# Bounds on cross-interface bonds from two partly reactive surfaces

Two oxide surfaces are brought into contact, and each has reactive groups on a part of its sites. How many reactive groups face a reactive partner? The two reactive fractions confine the answer to an interval, and the placement of the groups selects a value within it. At each prompt marked **Predict**, write down your answer before reading on.

## 1. Premises and conventions

**Matched lattices.** Surfaces A and B each have $N$ sites. After contact, site $i$ of A faces site $i$ of B and no other site, for $i=1,\dots,N$.

**Two kinds of site.** A site is reactive if it carries an accessible hydroxyl group. Every other site is nonreactive, whether hydrocarbon covers it or it lacks the group.

**Fixed counts.** A has $p$ reactive sites and B has $q$, with $0\le p\le N$ and $0\le q\le N$. The reactive fractions are

$$a=\frac pN,\qquad b=\frac qN .$$

**Wanted quantity.** Let $m$ be the number of positions at which both facing sites are reactive. The fraction of facing reactive pairs is

$$f=\frac mN .$$

The denominator is the number of all positions. Thus $f$ is neither the fraction of A's reactive sites that find a partner, which is $m/p$, nor the corresponding fraction for B, which is $m/q$.

**Immediate bond.** The count refers to the moment of contact. No reactive site is created, removed or moved after the surfaces meet.

## 2. Sort the positions into four classes

**Predict.** Each position has two facing sites, and each site is of one of two kinds. If $p$, $q$ and $N$ are known, how many further numbers are needed to fill in the populations of all four classes?

One number is enough, and $m$ can serve as that number. Of the $p$ reactive sites on A, $m$ face a reactive site, so the other $p-m$ face a nonreactive one. The same argument for B gives $q-m$. The four populations add up to $N$, which leaves

$$N-m-(p-m)-(q-m)=N-p-q+m$$

positions at which both sites are nonreactive.

| Site on A | Site on B | Number of positions | Fraction of positions |
|---|---|---|---|
| reactive | reactive | $m$ | $f$ |
| reactive | nonreactive | $p-m$ | $a-f$ |
| nonreactive | reactive | $q-m$ | $b-f$ |
| nonreactive | nonreactive | $N-p-q+m$ | $1-a-b+f$ |

The last column is the third divided by $N$.

## 3. Derive the bounds

**Predict.** What must be true of every entry in the table, and which limit on $f$ does each entry give?

Each entry counts positions, so none can be negative. The four conditions are

$$f\ge 0,\qquad f\le a,\qquad f\le b,\qquad f\ge a+b-1 .$$

The two upper limits hold together, so $f$ cannot exceed the smaller one. The two lower limits hold together, so $f$ cannot fall below the larger one. Therefore

$$\boxed{\max(0,\,a+b-1)\;\le\; f\;\le\;\min(a,b)} .$$

No statement about randomness entered. The bounds hold for every arrangement that satisfies the premises of Section 1.

The lower bound is positive when $a+b>1$. The reactive sites of the two surfaces then number more than $N$ in total, and they cannot all be given separate positions. At least $p+q-N$ positions must hold two of them.

## 4. Show that the bounds are reached

An inequality can be true and still leave room for a tighter one. To exclude that, we need arrangements that reach each end.

**Predict.** Put A's reactive sites at positions $1,\dots,p$. Where should B's reactive sites go to make $m$ as large as possible, and where to make it as small as possible?

**Upper end.** Put B's reactive sites at positions $1,\dots,q$. The two blocks start together, and their overlap is the shorter block:

$$m=\min(p,q).$$

**Lower end.** Put B's reactive sites at the last $q$ positions, $N-q+1,\dots,N$. A's block ends at $p$. If $p\le N-q$, the blocks are disjoint and $m=0$. Otherwise they share the positions from $N-q+1$ to $p$, which number $p-(N-q)$. Both cases are contained in

$$m=\max(0,\,p+q-N).$$

Division by $N$ turns these two values into the upper and lower bounds on $f$. Neither bound can be tightened from knowledge of $a$ and $b$ alone.

**Predict.** Are there integer values of $m$ between the two ends that no arrangement can produce?

There are none. Start with B's block at the first $q$ positions and shift it by one position at a time until it occupies the last $q$. Each shift removes one position from the block and adds one. The removed position lowers $m$ by 1 or 0, and the added position raises it by 1 or 0. Hence $m$ changes by at most 1 per shift. An integer that moves from one end to the other in steps of at most 1 visits every integer between them.

**Small check.** Take $N=12$, $p=5$ and $q=9$. B's block can be shifted three times. The overlaps are 5, 4, 3 and 2, which run from $\min(5,9)=5$ down to $5+9-12=2$.

## 5. Find how much the placement matters

The width of the allowed interval is

$$\Delta=\min(a,b)-\max(0,\,a+b-1).$$

**Predict.** What happens to $\Delta$ when one surface is fully reactive?

Use $-\max(0,x)=\min(0,-x)$ with $x=a+b-1$:

$$\Delta=\min(a,b)+\min(0,\,1-a-b).$$

The sum of two minima is the minimum over all sums of one entry from each. The four sums are $a$, $b$, $a+(1-a-b)=1-b$ and $b+(1-a-b)=1-a$. Thus

$$\Delta=\min(a,\;b,\;1-a,\;1-b).$$

The interval closes if either surface is fully reactive or fully nonreactive. For $b=1$, both bounds equal $a$: every reactive site of A faces a reactive partner wherever it lies. For $0<a<1$ and $0<b<1$, the width is positive, and the two fractions do not determine $f$.

## 6. Add independent random placement

A further premise is needed to select a typical value of $f$.

**Random placement.** All $\binom Np$ choices of A's reactive positions are equally probable, whatever the pattern on B.

The words "whatever the pattern on B" express independence. B's pattern may itself be random or fixed.

### The mean

**Predict.** Choose one reactive site of B. What is the probability that the site facing it is reactive?

Fix position $i$ as reactive on A. The remaining $p-1$ reactive sites can be placed on $N-1$ positions, so

$$P(i\ \text{reactive on A})=\frac{\binom{N-1}{p-1}}{\binom Np}=\frac pN=a .$$

There are $q$ reactive sites on B, and each has this probability of facing a reactive site. The mean of a sum is the sum of the means, even when the terms depend on each other. Hence

$$\langle m\rangle=q\,\frac pN,\qquad \boxed{\langle f\rangle=\frac{pq}{N^2}=ab} .$$

This is a statement about the mean. In the small check, $\langle m\rangle=5\cdot 9/12=15/4$. No arrangement has this value, because $m$ is an integer.

Independence is essential. Suppose that A is placed at random and B has its reactive sites at exactly the same positions. Each surface taken alone is then randomly occupied, with $b=a$, but every reactive site meets a partner. The result is $f=a$ in place of $a^2$.

### The mean lies within the bounds

The distances from $ab$ to the two ends are

$$\min(a,b)-ab=\min\big[a(1-b),\,b(1-a)\big],$$

$$ab-\max(0,\,a+b-1)=\min\big[ab,\,(1-a)(1-b)\big].$$

The second line uses $ab-a-b+1=(1-a)(1-b)$. All products are nonnegative, so $ab$ lies in the interval.

That the mean $ab$ lies between the two bounds is shown here for every $b$, with $a$ held fixed at 70 percent. The upper bound rises until $b=a$ and then stays level, while the lower bound leaves zero only at $b=1-a$. All three curves meet at $b=0$ and at $b=1$, where the interval closes.

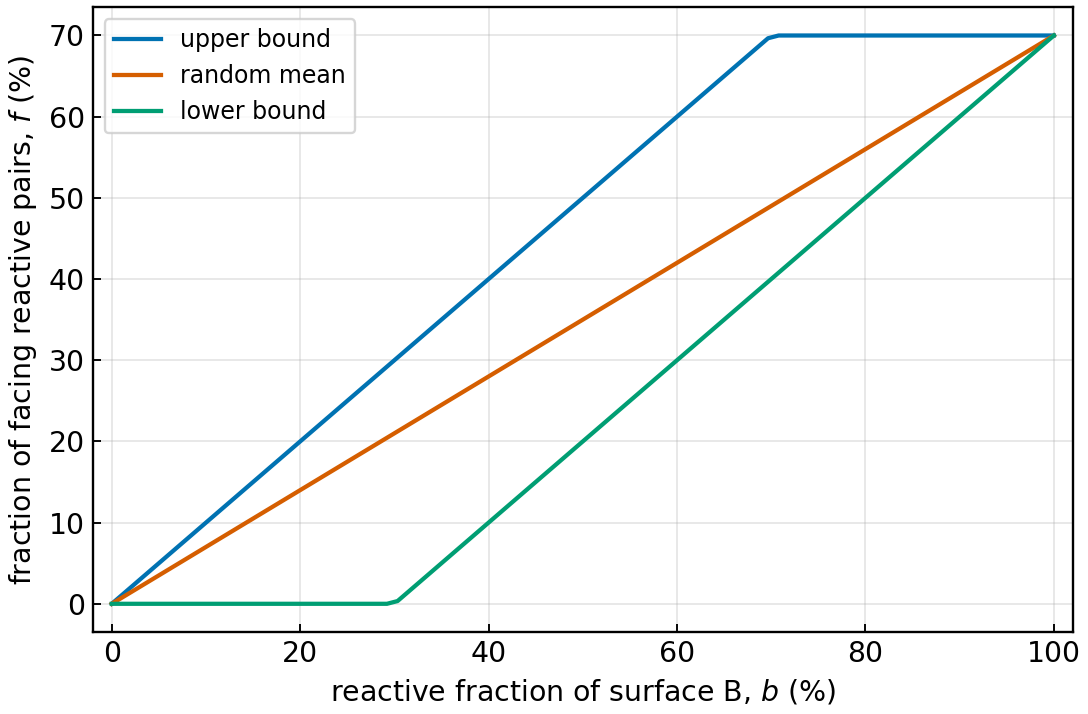

### The spread

**Predict.** Should the spread of $f$ around $ab$ grow or shrink as the number of sites increases at fixed $a$ and $b$?

To find out, calculate the variance for $N\ge2$. Let $A_i=1$ if site $i$ of A is reactive and $A_i=0$ otherwise. Then $m$ is the sum of $A_i$ over the $q$ reactive positions of B. For two different positions,

$$\langle A_iA_j\rangle=\frac{\binom{N-2}{p-2}}{\binom Np}=\frac{p(p-1)}{N(N-1)} .$$

For equal positions, $A_i^2=A_i$, so the mean is $p/N$. The square of the sum contains $q$ terms with equal positions and $q(q-1)$ ordered pairs of different positions:

$$\langle m^2\rangle=\frac{pq}{N}+\frac{pq(p-1)(q-1)}{N(N-1)} .$$

Subtract $\langle m\rangle^2=p^2q^2/N^2$ and use the common denominator $N^2(N-1)$:

$$\operatorname{Var}(m)=\frac{pq}{N^2(N-1)}\Big[N(N-1)+N(p-1)(q-1)-pq(N-1)\Big].$$

The bracket expands to

$$N^2-N+Npq-Np-Nq+N-Npq+pq=(N-p)(N-q).$$

Since $f=m/N$, its variance is $\operatorname{Var}(m)/N^2$. Written in fractions,

$$\boxed{\operatorname{Var}(f)=\frac{a(1-a)\,b(1-b)}{N-1}} .$$

The numerator does not depend on $N$, so the spread shrinks as $N$ grows. Chebyshev's inequality, which needs a finite variance, gives for any $\delta>0$

$$P\big(|f-ab|\ge\delta\big)\le\frac{\operatorname{Var}(f)}{\delta^2}.$$

At fixed $a$, $b$ and $\delta$ the right side tends to zero as $N\to\infty$. In this sense $f=ab$ becomes the result for one large interface as well as for the mean. The variance vanishes for $b=1$, in agreement with the closed interval of Section 5.

## 7. Turn the pair count into bond energy

Let $\sigma$ be the number of sites per unit area on each surface. Let $W$ be the energy released per unit area of interface at contact. It is positive for attraction, and it is not divided between the two surfaces.

**Energy premise.** Every facing reactive pair forms one bond and releases the same energy $\varepsilon>0$. The other three classes of position release nothing.

**Predict.** Which product gives $W$?

A unit area has $\sigma$ positions, of which $\sigma f$ are bonded. Each bond releases $\varepsilon$, so

$$\boxed{W=\sigma\varepsilon f} .$$

Multiplication by the positive constant $\sigma\varepsilon$ preserves inequalities:

$$\sigma\varepsilon\max(0,\,a+b-1)\le W\le\sigma\varepsilon\min(a,b).$$

Independent random placement gives $\langle W\rangle=\sigma\varepsilon ab$.

**Predict.** Does $W$ remain proportional to $f$ if the other classes also release energy?

Let the four classes, in the order of the table, release $\varepsilon_{11}$, $\varepsilon_{10}$, $\varepsilon_{01}$ and $\varepsilon_{00}$ per position. Weight each energy by its fraction and collect the terms in $f$:

$$\frac W\sigma=\varepsilon_{10}a+\varepsilon_{01}b+\varepsilon_{00}(1-a-b)+(\varepsilon_{11}-\varepsilon_{10}-\varepsilon_{01}+\varepsilon_{00})f .$$

At fixed $a$ and $b$, $W$ is still a linear function of $f$, but it now has an offset. Proportionality requires the offset to vanish, and the energy premise ensures this by setting the last three energies to zero.

## 8. Contaminated oxide against clean oxide

Surface A is a hydrocarbon-contaminated oxide with 30 percent open sites. "Open" means reactive in the sense of Section 1. Surface B is a clean oxide: it carries no hydrocarbon, but some of its sites may lack a hydroxyl group. Its reactive fraction is assumed to be 90 percent.

The model patch has an assumed 1000 sites, with an assumed site density $\sigma$ of 4 nm$^{-2}$. Its area is therefore 250 nm$^2$. The energy per bond $\varepsilon$ is assumed to be 0.1 eV. The results below belong to this model.

**Predict.** Do the two surfaces have enough reactive sites to force some pairs?

They do. A has 300 reactive sites and B has 900. Together they exceed the number of positions by 200, which is the smallest possible number of facing pairs. The largest possible number is 300, reached when every open site of A faces a reactive site of B.

| Placement | $f$ | $W$ (J/m$^2$) |
|---|---|---|
| fewest facing pairs | 0.200 | 0.0128 |
| independent random, mean | 0.270 | 0.0173 |
| most facing pairs | 0.300 | 0.0192 |

The energy at the upper bound is 1.50 times that at the lower bound, although the reactive fractions are the same. Placement alone produces this difference.

For independent random placement, the standard deviation of $f$ is 0.00435. The upper bound lies 0.0300 above the mean. Chebyshev's inequality therefore limits the probability of reaching the upper bound by such placement to at most 0.0210.

If every site of the clean oxide were reactive, $b=1$ would close the interval. Every placement would then give $f=a$, or 30 percent, and the bond energy would be 0.0192 J/m$^2$. The contaminated surface alone would set the number of immediate bonds.